## Inferring step ratios from a branching ratio

### The problem

A metal film grows on a heated wafer from a model precursor ML$_4$, where M is the metal and L a monovalent ligand. Hydrogen at pressure $p$ is the co-reactant. The adsorbed precursor A either feeds the film or leaves as a volatile isomer V, which does not return:

$$
\begin{aligned}
\mathrm{A} &\rightleftharpoons \mathrm{B} && (k_1,\;k_{-1})\\
\mathrm{B}+\mathrm{H_2} &\rightleftharpoons \mathrm{C} && (k_2p,\;k_{-2})\\
\mathrm{C}+\mathrm{H_2} &\rightarrow \mathrm{M(film)}+4\,\mathrm{HL(g)} && (k_3p)\\
\mathrm{A} &\rightarrow \mathrm{V(g)} && (k_v)
\end{aligned}
$$

B is a rearranged form of A, and C is B with one hydrogen molecule bound. Each expression in brackets is a first-order rate coefficient, forward before reverse. B and C are trace intermediates, so their accumulation is set to zero. Temperature and $p$ are constant during a run.

The yield ratio $\rho$ is the number of metal atoms deposited per molecule of V released. The following values were made for this exercise and rounded as data are.

| Run $i$ | $p_i$ / Pa | $\rho_i$ |
|---|---|---|
| 1 | 1600 | 4.13 |
| 2 | 400 | 2.35 |
| 3 | 100 | 0.500 |

The relative errors $e_i=\delta\rho_i/\rho_i$ are independent, each with standard deviation $\varepsilon=$ 1 %, rounding included. The pressures are taken as free of error. Which parameters of the mechanism follow from these data, and with what standard errors?

### Reducing the chain to one step

Consider a chain of $n$ steps from node $j$ to node $k$, with forward coefficients $f_i$, reverse coefficients $g_i$ and coverages $\theta_0=\theta_j,\theta_1,\dots,\theta_n=\theta_k$. Since the intermediates do not accumulate, every step carries the same net rate

$$r=f_i\theta_{i-1}-g_i\theta_i .$$

Multiply this equation by $D_i=(g_1\cdots g_{i-1})(f_{i+1}\cdots f_n)$, where an empty product equals 1, and sum over $i$. The negative term of step $i$ cancels the positive term of step $i+1$, and the two end terms remain:

$$r=\Lambda_{jk}\theta_j-\Lambda_{kj}\theta_k,\qquad
\Lambda_{jk}=\frac{f_1\cdots f_n}{D},\qquad
\Lambda_{kj}=\frac{g_1\cdots g_n}{D},\qquad
D=\sum_{i=1}^{n}D_i .$$

For the path from A to the film, $n=3$ and $g_3=0$. Hence $\Lambda_{kj}=0$ and

$$\Lambda_{jk}=\frac{k_1k_2k_3p^2}{k_2k_3p^2+k_{-1}k_3p+k_{-1}k_{-2}} .$$

The path to V is a single step with $\Lambda_{jm}=k_v$. Both paths start from the same coverage $\theta_\mathrm{A}(t)$, and the coefficients are constant, so

$$\rho=\frac{\int\Lambda_{jk}\theta_\mathrm{A}\,dt}{\int\Lambda_{jm}\theta_\mathrm{A}\,dt}=\frac{\Lambda_{jk}}{\Lambda_{jm}} .$$

The coverage of A cancels, and with it the rate at which the precursor is supplied.

### What the ratio can determine

Inverting $\rho$ gives

$$\frac1\rho=\frac1S\left(1+\frac{P_B}{p}+\frac{P_BP_C}{p^2}\right),\qquad
S=\frac{k_1}{k_v},\quad P_B=\frac{k_{-1}}{k_2},\quad P_C=\frac{k_{-2}}{k_3}.$$

The six rate constants enter through three ratios, so values of $\rho$ alone cannot fix the individual constants. $S$ is the limit of $\rho$ at high pressure. At $p=P_B$, B returns to A as fast as it binds hydrogen. At $p=P_C$, C loses its hydrogen as fast as it reacts on to the film.

### Inversion

With $x=1/p$ and $y=1/\rho$ the model is a parabola,

$$y=c_0+c_1x+c_2x^2,\qquad S=\frac1{c_0},\quad P_B=\frac{c_1}{c_0},\quad P_C=\frac{c_2}{c_1}.$$

Three distinct pressures determine it. Let $j$ and $k$ now denote the two runs other than $i$, and let $d_i=(x_i-x_j)(x_i-x_k)$. Lagrange interpolation gives

$$c_m=\sum_{i=1}^{3}\ell_{mi}y_i,\qquad
\ell_{0i}=\frac{x_jx_k}{d_i},\quad
\ell_{1i}=-\frac{x_j+x_k}{d_i},\quad
\ell_{2i}=\frac1{d_i}.$$

The data yield $c_0=$ 0.200, $c_1=$ 60.4 Pa and $c_2=$ 1.20 × 10⁴ Pa$^2$. All three are positive, as positive rate constants require. The parameters are therefore

- $S=$ 5.01,
- $P_B=$ 303 Pa,
- $P_C=$ 198 Pa.

The inversion turns the three data points into a complete curve $\rho(p)$, plotted here with $S$, $P_B$ and $P_C$ fixed at the values just found. The curve passes through all three points and levels off towards $S$ at high pressure. Both $P_B$ and $P_C$ lie between the two lowest pressures of the data, 100 Pa and 400 Pa, where the curve is still rising steeply.

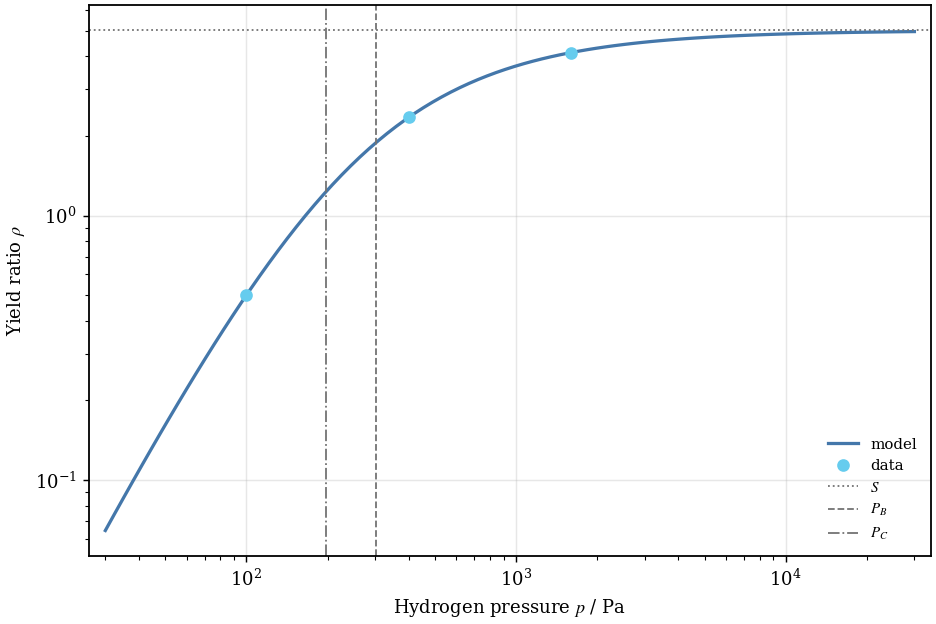

### How the errors carry through

To first order in the errors, $\delta y_i=-y_ie_i$. Define the weights $w_{mi}=\ell_{mi}y_i/c_m$. Then $\delta\ln c_m=-\sum_i w_{mi}e_i$, and

$$
\begin{aligned}
\delta\ln S&=\sum_i w_{0i}e_i, &
\delta\ln P_B&=\sum_i(w_{0i}-w_{1i})e_i,\\
\delta\ln P_C&=\sum_i(w_{1i}-w_{2i})e_i, &
\delta\ln(P_BP_C)&=\sum_i(w_{0i}-w_{2i})e_i .
\end{aligned}
$$

For independent errors, the relative standard error of each quantity is $\varepsilon$ times the root of the sum of its squared coefficients.

| Quantity | Coefficient of $e_1$ | of $e_2$ | of $e_3$ | Relative standard error / % |
|---|---|---|---|---|
| $S$ | 1.72 | −0.947 | 0.223 | 2.0 |
| $P_B$ | 4.57 | −6.27 | 1.69 | 7.9 |
| $P_C$ | −4.00 | 7.85 | −3.85 | 9.6 |
| $P_BP_C$ | 0.573 | 1.58 | −2.16 | 2.7 |

In absolute terms the standard errors are 0.099 for $S$, 24 Pa for $P_B$ and 19 Pa for $P_C$.

The errors of $P_B$ and $P_C$ are linked. The correlation coefficient of their logarithms is

$$\mathrm{corr}=\frac{\sum_i(w_{0i}-w_{1i})(w_{1i}-w_{2i})}{\sqrt{\sum_i(w_{0i}-w_{1i})^2\,\sum_i(w_{1i}-w_{2i})^2}},$$

which here equals −0.969. An overestimate of one pressure thus tends to accompany an underestimate of the other. Their product has less than half the relative standard error of either factor.

A calibration error common to all runs acts differently. If every $\rho_i$ is multiplied by the same factor, every $c_m$ is divided by it. $S$ then changes by that factor, while $P_B$ and $P_C$ keep their values.

### A fourth run as a test

Three values fitted by three parameters leave no residual, so these data cannot test the parabola. A further run at pressure $p_4$ can. With $x_4=1/p_4$, the prediction and its error are

$$\frac1{\rho_4}=\sum_i L_iy_i,\qquad
L_i=\ell_{0i}+\ell_{1i}x_4+\ell_{2i}x_4^2,\qquad
\delta\ln\rho_4=\sum_i v_ie_i,\qquad v_i=\rho_4L_iy_i .$$

At $p_4=$ 200 Pa the prediction is $\rho_4=$ 1.25, with a relative standard error of 0.94 %. This is smaller than the relative standard errors of all three parameters, because their linked errors partly cancel in $\rho_4$.

If the new reading has an independent relative error of the same standard deviation $\varepsilon$, the relative difference between reading and prediction has the standard deviation

$$\varepsilon\sqrt{1+\sum_i v_i^2},$$

or 1.4 %. This is the scale against which a discrepancy from the proposed mechanism is to be judged.